APPENDIX: LENGTH RESPONSE OF A TWISTED GLASS FIBRE

Question. A model isotropic silica-glass fibre, free to change length, is twisted. How does its axial strain e respond if (a) the twist is reversed, (b) the radius is doubled at fixed twist, (c) the elastic constant m is lowered, (d) n is lowered equally, (e) the length is held, or (f) the material becomes incompressible and neo-Hookean?

Premises. The undeformed radius is a, and t is the twist in radians per undeformed length. Lengthening and tension are positive. The energy per undeformed volume, in the invariants I₁, I₂, I₃ of the Green strain, is

W = (λ+2μ)I₁²/2 − 2μI₂ + (l+2m)I₁³/3 − 2mI₁I₂ + nI₃.

Torsion is uniform, the lateral surface is free and the resultant axial force is zero. Terms up to t² are kept.

Result. Let u(R) be the radial displacement, k = tR and D = u′ + u/R + e. The normal Cauchy stresses are

σ_rr = λD + 2μu′ + (λ/2 + m/2 − n/4)k²
σ_θθ = λD + 2μu/R + (λ/2 + 2μ + m/2)k²
σ_zz = λD + 2μe + (λ/2 + μ + m/2)k².

Radial equilibrium gives r(σ_rr + σ_θθ) = d(r²σ_rr)/dr, so the cross-section average of σ_rr + σ_θθ vanishes, as does that of σ_zz. With ⟨k²⟩ = a²t²/2, Hooke's law for the averages yields

e = −(a²t²/2E)B, B = μ(1−ν) + m(1−2ν)/2 + νn/4,

where E = 2μ(1+ν) and λ = 2μν/(1−2ν).

Reasoning
(a) e is even in t: no change.
(b) Each shear k at the surface doubles, so e quadruples.
(c) Positive m adds an isotropic tension mk²/2, which the free fibre relieves by contracting. Lowering m therefore favours lengthening; for ν < 1/2 the sign of e changes at m* = −2[μ(1−ν) + νn/4]/(1−2ν).
(d) Positive n adds radial pressure; the fibre widens and, for ν > 0, shortens. Lowering n also favours lengthening, with ν/(2−4ν) times the effect of m.
(e) If B > 0, preventing the shortening requires a tensile force P = πa²E|e| = πa⁴t²B/2.
(f) A volume energy λ(J−1)²/2, with J the volume ratio, contains 2λI₁I₂. Hence m + λ stays finite as λ → ∞, and m(1−2ν)/2 → −μ/2. The neo-Hookean energy μ(I₁) at J = 1 equals −2μI₂ − 4μI₃, so n = −4μ. Then B → −μ/2 and E → 3μ: the fibre lengthens, with e → +a²t²/12.

Calculation. Take a = 0.05 mm and t = 0.2 rad/mm, with assumed μ = 30 GPa, ν = 0.2, m = 40 GPa and n = 40 GPa. Then B = 38.0 GPa and e = −2.64 × 10⁻⁵: the model fibre shortens.

The plot below shows e as either m or n is lowered from 40 GPa, with the other constant held at that value and a, t, μ and ν as above. Lowering either constant raises e, but m acts more strongly: its line crosses zero at m*, whereas the line for n stays negative over the whole range shown.

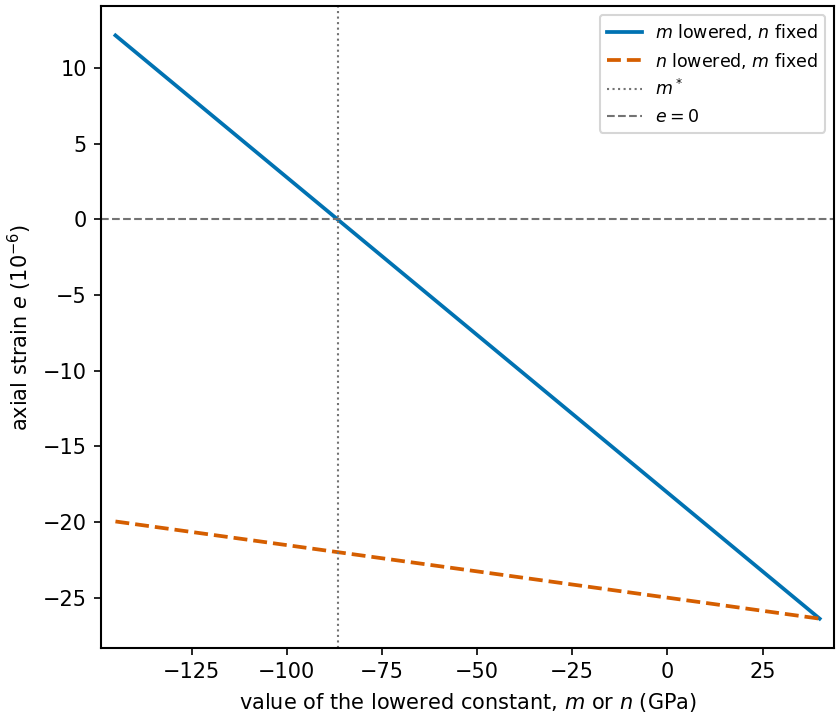

(a) Reversed twist: e = −2.64 × 10⁻⁵.
(b) Doubled radius: e = −1.06 × 10⁻⁴.
(c) m lowered to an assumed −100 GPa: e = 2.78 × 10⁻⁶. The fibre lengthens, since m has passed m* = −86.7 GPa.
(d) n lowered to the same value, with m restored: e = −2.15 × 10⁻⁵. The fibre still shortens, because n has 0.167 times the weight of m.
(e) Length held: P = 14.9 mN, tensile.
(f) Incompressible neo-Hookean fibre, same a and t: e = 8.33 × 10⁻⁶.